## How does the acid grow during the bake of a resist that contains an acid amplifier?

**Question**

I am stuck on the following problem about a model resist exposed at 248 nm.

The resist contains a photoacid generator (PAG), a base quencher, protected polymer sites and an acid amplifier. The amplifier is a tosylate ester. Acid catalyses its decomposition at the rate $kam$ per unit volume, where $a$ and $m$ are the number densities of free acid and of intact amplifier. Each decomposition releases one molecule of *p*-toluenesulfonic acid, and the PAG is taken to release the same acid. All entries in the table are assumed parameters of the model.

| Parameter | Symbol | Assumed value |
|---|---|---|
| PAG density before exposure | $p_0$ | 0.1 nm⁻³ |
| Exposure rate constant | $C$ | 0.02 cm²/mJ |
| Quencher density | $q$ | 0.01 nm⁻³ |
| Initial amplifier density | $m_0$ | 0.2 nm⁻³ |
| Amplifier rate constant during the bake | $k$ | 0.4 nm³/s |
| Deprotection rate constant during the bake | $k_d$ | 0.3 nm³/s |
| Extra base in a contaminated surface layer | $\Delta q$ | 0.006 nm⁻³ |

The local dose is $E$ = 10 mJ/cm² in both the clean resist and the surface layer, and the bake lasts $t_b$ = 60 s.

* (a) How much free acid is present in the clean resist when the bake starts?
* (b) Derive $a(t)$ and evaluate it at the end of the bake.
* (c) When does the acid grow fastest, and at what rate?
* (d) What fraction of the polymer sites is deprotected?
* (e) What changes in the contaminated layer, and how long must it be baked to reach the deprotection found in (d)?

For (b) I tried $a=a_0e^{km_0t}$, with $a_0$ the initial free acid. This gives 0.988 nm⁻³ at the end of the bake, which is more than the initial acid and all the amplifier together. What is wrong?

**Answer**

Your exponential solves $da/dt=km_0a$, which holds the amplifier density at its initial value. Each new acid molecule uses up one amplifier molecule, so $m$ falls as $a$ rises. Including this depletion turns the exponential into a logistic curve.

### Premises

The results below belong to the model defined by the table and these premises:

1. Exposure converts the PAG by first-order kinetics in the dose, with one acid per converted molecule.
2. Base neutralises acid one to one, irreversibly and completely, before the bake starts at $t=0$. The resulting salt is inert.
3. Amplifier decomposition and deprotection take place during the bake, at constant temperature and volume. The amplifier has no uncatalysed decomposition.
4. Each region is uniform. No acid evaporates, and nothing diffuses between the surface layer and the clean resist.
5. Deprotection is first order in acid and in protected sites, and it neither consumes nor produces acid.

### (a) Acid at the start of the bake

The PAG density obeys $dp/dE=-Cp$, so $p=p_0e^{-CE}$. The density of photogenerated acid is therefore

$$a_{\rm ph}=p_0\left(1-e^{-CE}\right).$$

If $a_{\rm ph}>q$, neutralisation removes all the base and leaves

$$a_0=p_0\left(1-e^{-CE}\right)-q. \tag{1}$$

Here $CE$ = (0.02 cm²/mJ)(10 mJ/cm²) = 0.200, which gives $a_{\rm ph}$ = 0.01813 nm⁻³. This exceeds $q$, so no base remains, and

$a_0$ = 0.01813 nm⁻³ − 0.01 nm⁻³ = **0.00813 nm⁻³**.

### (b) The growth law

Write A for the acid and M for the amplifier. The catalysing acid survives the reaction and one more is released:

$$\mathrm{A+M\longrightarrow A+A+\text{inert fragments}}.$$

With no base left, the rate equations are

$$\frac{da}{dt}=kam,\qquad \frac{dm}{dt}=-kam. \tag{2}$$

Their sum vanishes, so the total $c=a+m=a_0+m_0$ is conserved. Eliminating $m$ gives the logistic equation

$$\frac{da}{dt}=ka(c-a). \tag{3}$$

The constants $a=0$ and $a=c$ are solutions, and by the uniqueness theorem no other solution crosses them. For $a_0>0$ and $m_0>0$ we thus have $0<a<c$ throughout the bake and may separate the variables. Partial fractions give

$$\frac{1}{c}\left(\frac{1}{a}+\frac{1}{c-a}\right)da=k\,dt.$$

Integrating from $a_0$ at $t=0$, and using $c-a_0=m_0$,

$$\ln\frac{a}{c-a}-\ln\frac{a_0}{m_0}=kct. \tag{4}$$

Hence $(c-a)/a=(m_0/a_0)e^{-kct}$, and solving for $a$ yields

$$\boxed{a(t)=\frac{a_0+m_0}{1+\dfrac{m_0}{a_0}\,e^{-k(a_0+m_0)t}}} \tag{5}$$

This starts at $a_0$ with the slope $ka_0m_0$, as your exponential does, but it tends to $a_0+m_0$ at long times.

The numbers are:

* $c$ = 0.00813 nm⁻³ + 0.2 nm⁻³ = 0.2081 nm⁻³
* $kc$ = (0.4 nm³/s)(0.2081 nm⁻³) = 0.08325 s⁻¹
* $kct_b$ = (0.08325 s⁻¹)(60 s) = 4.995
* $m_0/a_0$ = 24.6

The second term in the denominator of (5) is then 0.167, and

$a(t_b)$ = 0.2081 nm⁻³ / 1.167 = **0.178 nm⁻³**.

The bake has multiplied the free acid by 22.0.

### (c) Fastest growth

Differentiating (3) with respect to time gives

$$\frac{d^2a}{dt^2}=k(c-2a)\frac{da}{dt}.$$

Since $da/dt>0$, the growth speeds up while $a<c/2$ and slows down once $a>c/2$. If $a_0\ge m_0$, the acid starts at or above $c/2$ and the rate is greatest at $t=0$. If $a_0<m_0$, as here, the rate peaks at $a=(a_0+m_0)/2$. At that point the first logarithm in (4) vanishes, so

$$t^*=\frac{\ln(m_0/a_0)}{kc},\qquad \left(\frac{da}{dt}\right)_{\max}=\frac{kc^2}{4}. \tag{6}$$

Numerically,

$t^*$ = 3.203 / (0.08325 s⁻¹) = **38.5 s**,

which lies within the bake. The acid density is then 0.104 nm⁻³, and its growth rate is

$kc^2/4$ = (0.4 nm³/s)(0.2081 nm⁻³)²/4 = **0.00433 nm⁻³ s⁻¹**.

### (d) Deprotection

Let $x$ be the fraction of sites still protected, with $x(0)=1$. Premise 5 and the second of equations (2) give

$$\frac{d\ln x}{dt}=-k_da,\qquad \frac{d\ln m}{dt}=-ka.$$

Both logarithms follow the time integral of the same acid density, so $\ln x=(k_d/k)\ln(m/m_0)$. From $m=c-a$ and (5), the surviving fraction of amplifier is

$$y(t)\equiv\frac{m}{m_0}=\frac{c}{m_0+a_0e^{kct}}, \tag{7}$$

and the deprotected fraction is

$$f=1-x=1-y^{k_d/k}. \tag{8}$$

At the end of the bake $y$ = 0.149. With $k_d/k$ = 0.75, this gives $f$ = **0.761**.

Without amplifier the acid would stay at $a_0$, and the same bake would give $f=1-e^{-k_da_0t_b}$ = 0.136.

### (e) The contaminated layer

Replace $q$ by $q+\Delta q$ = 0.0160 nm⁻³ in (1), and mark the quantities of this layer with primes. The total base is still less than $a_{\rm ph}$, so none remains and equations (5) to (8) apply with the smaller initial acid density $a_0'$.

| Quantity | Clean resist | Contaminated layer |
|---|---|---|
| Initial free acid (nm⁻³) | 0.00813 | 0.00213 |
| Acid plus amplifier (nm⁻³) | 0.2081 | 0.2021 |
| Time of fastest growth (s) | 38.5 | 56.2 |
| Acid at the end of the bake (nm⁻³) | 0.178 | 0.116 |
| Surviving amplifier fraction | 0.149 | 0.428 |
| Deprotected fraction | 0.761 | 0.471 |

The extra base delays the fastest growth by 17.7 s. The ratio of the acid density in the contaminated layer to that in the clean resist rises from 0.262 at the start of the bake to 0.653 at its end.

Where does your exponential fail, and why does the contaminated layer catch up? The plot shows (5) for both regions on a logarithmic scale, with $k$ = 0.4 nm³/s and $m_0$ = 0.2 nm⁻³, and the exponential for the clean resist as a straight line, which is accurate only while $a$ is small compared with $a_0+m_0$ = 0.2081 nm⁻³. The two logistic curves rise almost in parallel at first, but the clean resist runs short of amplifier earlier and levels off, so the gap between them narrows.

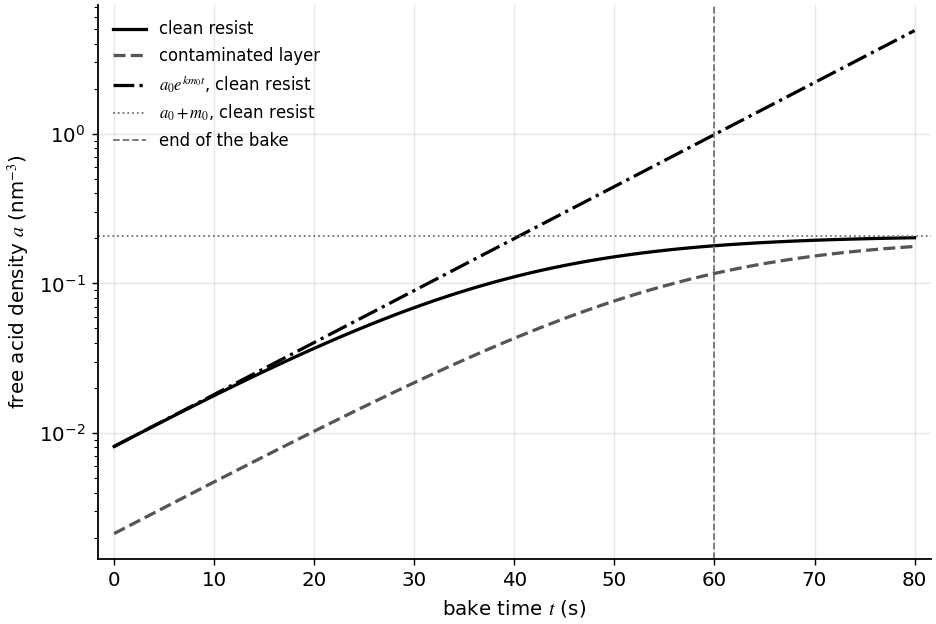

By (8), equal deprotection requires equal $y$. Setting (7) for the contaminated layer equal to the clean value $y_b=y(t_b)$ and solving for the time gives

$$t_b'=\frac{1}{kc'}\ln\frac{c'/y_b-m_0}{a_0'}.$$

With the values above,

$t_b'$ = 6.301 / (0.08085 s⁻¹) = **77.9 s**,

which is 17.9 s longer than the original bake.

A longer bake can make up for the contamination as long as some free acid survives neutralisation. Setting $a_0=0$ in (1) gives the threshold dose, for $q<p_0$:

$$E_{\rm th}=-\frac{1}{C}\ln\left(1-\frac{q}{p_0}\right).$$

It is 5.27 mJ/cm² in the clean resist and, with $q+\Delta q$ in place of $q$, 8.72 mJ/cm² in the contaminated layer. At or below its threshold a region starts with no free acid, and equations (2) keep it at $a=0$. For a dose between the two thresholds, the clean resist of this model therefore amplifies and deprotects while the surface layer stays fully protected, whatever the bake time.